Photodetachment cross section in the zero-range model

Photodetachment is the removal of an electron from a negative ion by the absorption of one photon. Its cross section σ is the detachment rate of one ion divided by the incident photon flux. We derive σ for an s electron bound by an interaction of zero range, find its threshold law, its maximum and its oscillator strength, and then give the interaction a finite range.

1. Premises and conventions

P1. One active electron, of mass m and charge −e, moves nonrelativistically about a neutral core fixed at the origin. The core is inert: it stays in its ground state and does not couple to the light. Spin is left out. The zero of energy is that of the core with the electron at rest far away.

P2. The interaction has zero range and acts on the s wave alone. For r > 0 the electron obeys the free Schrödinger equation. An s wave is written ψ = u(r)/(√(4π) r), and the interaction is the boundary condition

u′(0) = −κ u(0),

with the same constant κ > 0 at every energy. Partial waves of angular momentum l ≥ 1 are free and regular at the origin.

P3. The light is linearly polarised along z, and its electric field F cos ωt is uniform over the ion (the electric dipole approximation). The perturbation is eFz cos ωt. It is treated in first order, by Fermi's golden rule.

Units are SI, and α = e²/(4πε₀ħc) is the fine-structure constant. The vectors 𝐫 and 𝐤 have lengths r and k, and θ is the angle between the wave vector 𝐤 of the emitted electron and the z axis. The spherical Bessel functions that we need are

j₀(y) = (sin y)/y,   j₁(y) = −j₀′(y) = (sin y)/y² − (cos y)/y.

2. The bound state

Predict: how many bound states does P2 allow, and what fixes their energy?

Write a negative energy as −ħ²γ²/(2m), with γ > 0. For r > 0 the s-wave equation is u″ = γ²u, with solutions exp(γr) and exp(−γr). The growing solution cannot be normalised. The decaying one has u′(0)/u(0) = −γ, so the boundary condition requires γ = κ. The waves with l ≥ 1 are free and bind nothing. There is therefore one bound state, with binding energy

E_B = ħ²κ²/(2m).   (1)

With the factor √(4π) in the definition of u, the norm ∫|ψ|² d³r equals ∫₀^∞ u² dr. Since ∫₀^∞ exp(−2κr) dr = 1/(2κ), the normalised state is

u(r) = C₀ exp(−κr),   C₀² = 2κ.   (2)

The same constant κ thus sets the energy, the decay length 1/κ and the amplitude C₀ of the tail.

3. The final state

The emitted electron has kinetic energy E = ħ²k²/(2m). Conservation of energy gives

ħω = E_B + E = ħ²(κ² + k²)/(2m),   (3)

so detachment begins at ħω = E_B.

Predict: the interaction is strong enough to bind. Do we make an error if we describe the emitted electron by a plane wave?

By P2, the continuum state for emission with wave vector 𝐤 has the same partial waves l ≥ 1 as the plane wave exp(i𝐤·𝐫). The two differ by an s wave, which is a spherically symmetric function. In the dipole matrix element this difference is multiplied by zψ, where ψ is the bound state. The difference and ψ are even under 𝐫 → −𝐫, while z is odd, so their product integrates to zero. Within the premises the plane wave therefore gives the matrix element without error:

M = ∫ exp(−i𝐤·𝐫) z ψ d³r.   (4)

Because z/r is a spherical harmonic with l = 1, the function zψ is a pure p wave. The electron leaves in a p wave, on which the interaction does not act.

4. From the golden rule to a cross section

Predict: the rate depends on the field amplitude F. Will the cross section depend on it?

Write cos ωt = [exp(−iωt) + exp(iωt)]/2. The first term drives absorption, so the operator in the golden rule is eFz/2. The rate of emission into the solid angle dΩ is

dW = (2π/ħ) (eF/2)² |M|² ρ dΩ,

where ρ is the number of final states per unit energy and solid angle. Plane waves of unit amplitude are counted with the measure d³k/(2π)³ = k² dk dΩ/(2π)³. With dE/dk = ħ²k/m this gives

ρ = k²/[(2π)³ dE/dk] = mk/(8π³ħ²).   (5)

The time-averaged intensity of the wave is ε₀cF²/2, so the photon flux is ε₀cF²/(2ħω). Both rate and flux are proportional to F², which cancels in their ratio:

dσ/dΩ = [πe²ω/(ε₀c)] |M|² ρ = 4π²α ħω |M|² ρ.   (6)

The second form uses e²/(ε₀c) = 4παħ. Now insert (3) for ħω and (5) for ρ. The factors ħ²/m cancel, leaving

dσ/dΩ = α k (κ² + k²) |M|²/(4π).   (7)

5. The dipole matrix element

Predict: equation (4) is the Fourier transform of zψ. How can it be obtained from the transform of ψ itself, and how will it depend on θ?

Let φ = ∫ exp(−i𝐤·𝐫) ψ d³r. The average of exp(−i𝐤·𝐫) over the directions of 𝐫 is half the integral of exp(−ikrv) over the direction cosine v from −1 to 1, which is j₀(kr). For any s state, therefore,

φ(k) = √(4π) ∫₀^∞ u(r) r j₀(kr) dr.

Differentiating exp(−i𝐤·𝐫) with respect to the component k_z brings down −iz. The exponential decay of ψ allows us to differentiate under the integral, so M = i ∂φ/∂k_z. Since φ depends on 𝐤 through its length, and ∂k/∂k_z = cos θ, we have M = i cos θ dφ/dk. With j₀′ = −j₁ this becomes

M = −i √(4π) D(k) cos θ,   D(k) = ∫₀^∞ u(r) r² j₁(kr) dr.   (8)

Put (8) into (7):

dσ/dΩ = α k (κ² + k²) D² cos²θ.

The emission follows cos²θ. It is strongest along the polarisation and vanishes at right angles to it. The integral of cos²θ over all directions is 4π/3, so

σ = (4πα/3) k (κ² + k²) D².   (9)

We have not yet used the shape of u. Equation (9) holds for any exponentially decaying s state of binding energy (1), provided that the p wave is free.

Now take the exponential of equation (2). The integral of exp(−κr) sin kr over r is the imaginary part of 1/(κ − ik), which is k/(κ² + k²). Dividing by k gives

∫₀^∞ exp(−κr) r j₀(kr) dr = 1/(κ² + k²).

Apply −d/dk to both sides. On the left j₀(kr) turns into r j₁(kr), so

∫₀^∞ exp(−κr) r² j₁(kr) dr = 2k/(κ² + k²)².   (10)

For the zero-range state, D is C₀ times this expression.

6. The cross section

Predict: combine (2), (9) and (10). Which power of k stands in the numerator, and which power of κ² + k² in the denominator?

The square of the radial integral is D² = 2κ · 4k²/(κ² + k²)⁴. Equation (9) supplies one more factor k and cancels one factor κ² + k². Writing σ₀ for the zero-range cross section, we obtain

σ₀ = (32πα/3) κk³/(κ² + k²)³.   (11)

The numerator has the dimension of length⁻⁴ and the denominator that of length⁻⁶, so σ₀ is an area. Introduce the dimensionless wave number x = k/κ, for which (3) reads ħω/E_B = 1 + x². Then

σ₀ = σ_max [2x/(1 + x²)]³,   σ_max = 4πα/(3κ²) = 2παħ²/(3mE_B).   (12)

In terms of the photon energy the same result is

σ₀ = 8σ_max [E_B(ħω − E_B)]^(3/2)/(ħω)³.

Under P1 to P3 the ratio σ₀/σ_max is a function of ħω/E_B with no further parameter. Doubling the binding energy doubles the energy scale of the curve and halves its height.

7. Threshold and maximum

Predict: does σ₀ start with a jump, with a vertical tangent or with zero slope as the photon energy passes E_B?

As k → 0 the denominator of (11) tends to κ⁶, so

σ₀/k³ → 32πα/(3κ⁵).

The cross section rises as k³, that is as (ħω − E_B)^(3/2), and starts with zero slope. The three powers of k have two sources. One comes from the density of states (5). The other two come from D², because j₁(kr) tends to kr/3 at small k. This is the case l = 1 of Wigner's threshold law, σ ∝ k^(2l+1), for an electron that leaves with angular momentum l in a short-range field.

Predict: at what photon energy is σ₀ largest? Equation (12) lets you answer without differentiating.

For x > 0 we have

1 − 2x/(1 + x²) = (1 − x)²/(1 + x²) ≥ 0,

with equality at x = 1. The bracket in (12) therefore reaches its largest value, 1, at k = κ. The cross section peaks at

ħω = 2E_B,   σ₀ = σ_max,

where the kinetic energy of the emitted electron equals the binding energy. At large x the bracket tends to 2/x, so the model's cross section falls as x⁻³, that is as ω^(−3/2).

8. The oscillator strength

The oscillator strength of a transition with energy ħω and dipole matrix element M is 2mħω|M|²/ħ². For a continuum we multiply by the density of states and sum over directions:

df/dE = (2m/ħ²) ħω ∫ |M|² ρ dΩ.

Comparison with (6) gives

df/dE = mσ/(2π²αħ²).   (13)

Predict: a more weakly bound ion has a taller but narrower curve. How does the total oscillator strength depend on E_B, and what is its value?

From E = ħ²κ²x²/(2m) we have dE = (ħ²κ²/m) x dx. Insert this and (12) into (13). The factor κ² cancels against the 1/κ² in σ_max, so E_B drops out:

df = [16/(3π)] x⁴/(1 + x²)³ dx.

Substitute x = tan χ. Then dx = dχ/cos²χ and 1 + x² = 1/cos²χ, so x⁴ dx/(1 + x²)³ = sin⁴χ dχ. Use sin⁴χ = 3/8 − (1/2) cos 2χ + (1/8) cos 4χ and integrate from threshold. The oscillator strength collected up to the photon energy ħω is

f(χ) = (2/π) [χ − (2/3) sin 2χ + (1/12) sin 4χ],   tan²χ = ħω/E_B − 1.   (14)

The whole continuum corresponds to χ → π/2. Both sines then vanish, and

f = 1.

This is the total that the Thomas–Reiche–Kuhn sum rule assigns to one electron in a local potential. The zero-range ion has no excited bound state and hence no discrete line, and its detachment continuum exhausts that total.

9. Finite range

Keep P1 and P3, and replace P2 by the following premise.

P2′. The interaction acts on the s wave alone and vanishes for r > R. It binds a state with the energy (1), which we write as u = C w(r), with w = exp(−κr) for r ≥ R. Inside the range the function satisfies 0 ≤ w ≤ exp(−κr).

The p wave is still free, so the argument of section 3 and equation (9) still apply. Two things change: the amplitude C of the tail, and the part of the integral D that comes from r < R.

Predict: at fixed binding energy, is the tail taller or lower than in the zero-range model?

Define the effective range, taken at the energy of the bound state, by

r_e = 2 ∫₀^∞ [exp(−2κr) − w²] dr.   (15)

The integrand vanishes beyond R and lies between 0 and 1 inside, so 0 ≤ r_e ≤ 2R. Rearranging (15) gives

∫₀^∞ w² dr = 1/(2κ) − r_e/2 = (1 − κr_e)/(2κ).

The left side is positive, so κr_e < 1. Normalisation requires C² ∫₀^∞ w² dr = 1, and therefore

C² = 2κ/(1 − κr_e) = C₀²/(1 − κr_e).   (16)

For r_e > 0 the tail is taller: the probability removed from the interior is restored by raising the amplitude.

Predict: the change of normalisation involves κr_e, which can be of first order in R. At what order in R does the interior change the dipole integral?

Write w as exp(−κr) minus the difference exp(−κr) − w, which vanishes beyond R. Equations (8) and (10) give

D = C [2k/(κ² + k²)²] (1 − η),

η = [(κ² + k²)²/(2k)] ∫₀^R [exp(−κr) − w] r² j₁(kr) dr.   (17)

To bound η we use the representation

j₁(y) = (y/4) ∫₋₁¹ (1 − v²) cos(yv) dv,

which two integrations by parts reduce to the definition in section 1. Since |cos(yv)| ≤ 1 and the integral of 1 − v² is 4/3, it follows that |j₁(y)| ≤ y/3 for y ≥ 0. By P2′ the square bracket inside the integral in (17) lies between 0 and 1. The magnitude of that integral is therefore at most ∫₀^R (kr³/3) dr = kR⁴/12, and

|η| ≤ (κ² + k²)² R⁴/24 = (κR)⁴ (ħω/E_B)²/24.   (18)

The interior enters at fourth order in R or higher, because the weight r² j₁(kr) vanishes as r³ at the origin.

Now insert D into (9) and use (16). Under P1, P2′ and P3,

σ = σ₀ (1 − η)²/(1 − κr_e).   (19)

At photon energies for which the right side of (18) is much smaller than 1, this reduces to

σ ≈ σ₀/(1 − κr_e).   (20)

The ratio of (19) to (20) differs from 1 by at most 2|η| + η². The factor 1/(1 − κr_e) does not depend on k, so (20) keeps the k³ law and the maximum at 2E_B.

Predict: does (20) imply a total oscillator strength of 1/(1 − κr_e)?

It does not. The total requires an integral over all photon energies, whereas the bound (18) grows as ω² and justifies (20) over a limited interval. The result f = 1 of section 8 belongs to the zero-range formula (11).

10. A shell that satisfies P2′

Let the s wave feel an attractive shell of radius R and strength λ, so that the bound state obeys

−u″ − λ δ(r − R) u = −κ²u,   u(0) = 0.

Predict: what is w inside the shell?

For r < R the equation is u″ = κ²u, and the solution that vanishes at the origin is proportional to sinh κr. Put b = κR. Continuity at R gives

w = exp(−b) sinh(κr)/sinh b   for r ≤ R.   (21)

Integrating the equation across the shell shows that w′ jumps by −λw(R). The slope is −κ exp(−b) outside and κ exp(−b) coth b inside, so λ = κ(1 + coth b). This choice of λ produces the required binding energy for any R. Inside the shell w rises from 0 to exp(−b), which does not exceed exp(−κr) there, so P2′ holds.

The norm is the sum of an inner and an outer part:

2κ ∫₀^∞ w² dr = exp(−2b) [(1/2) sinh 2b − b]/sinh²b + exp(−2b).

The left side is 1 − κr_e. Using exp(−2b)/sinh²b = 4/[exp(2b) − 1]² and collecting terms, we find

1 − κr_e = 2 [exp(2b) − 1 − 2b]/[exp(2b) − 1]².   (22)

For small b the right side is 1 − 4b/3 to first order, so r_e/R tends to 4/3. For the shell, the correction to the normalisation is indeed of first order in R.

11. Numerical illustration: a model of Li⁻ below the 2p threshold

Represent Li⁻ by one active s electron and an inert lithium core. The model has three assumed parameters: a binding energy E_B = 0.6 eV, an energy E_2p = 1.8 eV for exciting the core to its 2p level, and a shell radius R = 0.1 nm. All results below are those of this one-electron model.

The channel that leaves the core in the 2p level opens at ħω = E_B + E_2p = 2.40 eV. We keep to lower photon energies, where conservation of energy forbids leaving the core in that level.

Predict: does the maximum of σ₀ fall inside this window, and does the window hold most of the zero-range oscillator strength?

Equation (1) gives κ = 3.97 nm⁻¹, a decay length of 0.252 nm. The maximum lies at 2E_B = 1.20 eV, inside the window, and by (12) its height is σ_max = 0.194 Å². At the 2p threshold, equation (14) gives f = 0.253. The window thus contains the peak but less than half of the oscillator strength of the zero-range curve.

For the shell, b = 0.397. Equation (22) gives κr_e = 0.431, so r_e = 0.109 nm and the finite-range factor is 1/(1 − κr_e) = 1.76. The table lists the zero-range result (11), the scaled result (20) and the shell result (19), with η obtained by integrating (17) with the function (21). Cross sections are in Å², where 1 Å² = 10⁻¹⁶ cm².

ħω (eV)    zero range (11)    scaled (20)    shell (19)
0.7        0.0665             0.1169         0.1168
0.9        0.1627             0.2857         0.2854
1.2        0.1941             0.3409         0.3404
1.8        0.1627             0.2857         0.2847
2.3        0.1315             0.2309         0.2296

Throughout the window, (18) gives |η| ≤ 0.0165, so the shell result departs from the scaled result by at most 3.33 %. In the last row it lies 0.58 % below it. At ħω = 2E_B the finite range raises the model's cross section from 0.194 Å² to 0.340 Å².

The shell curve lies above the zero-range curve by a nearly constant factor of about 1.76 and can hardly be told from the scaled one, so the finite range changes the height of the cross section but leaves its shape and its peak near $2E_B$ almost unchanged. The figure shows (11), (19) and (20) against photon energy, from the detachment threshold to the 2p threshold at 2.40 eV, for $E_B$ = 0.6 eV and $R$ = 0.1 nm.

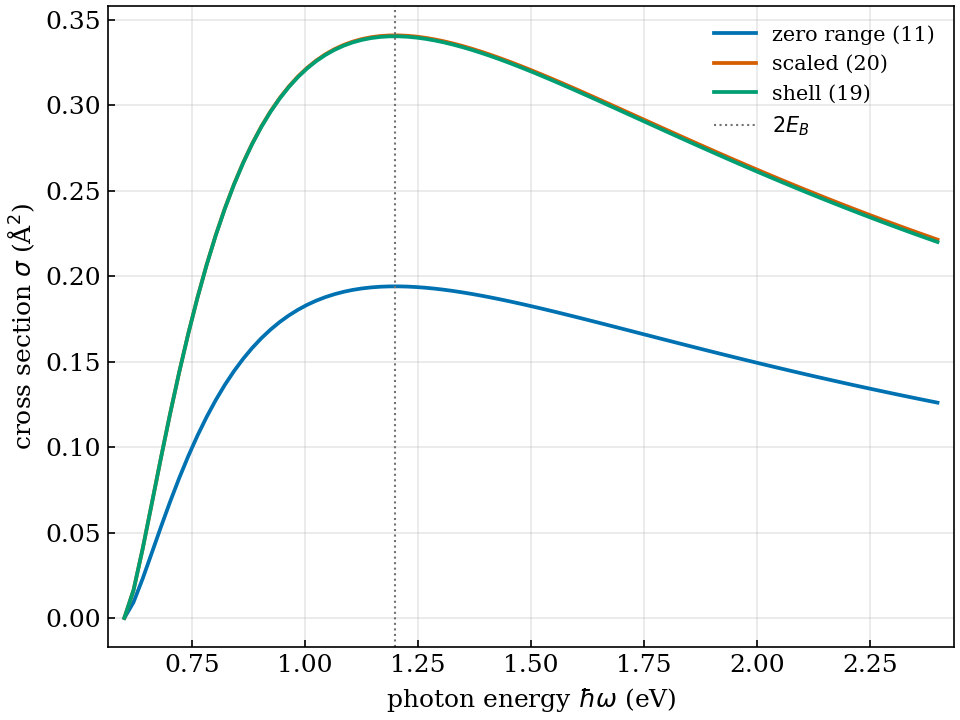

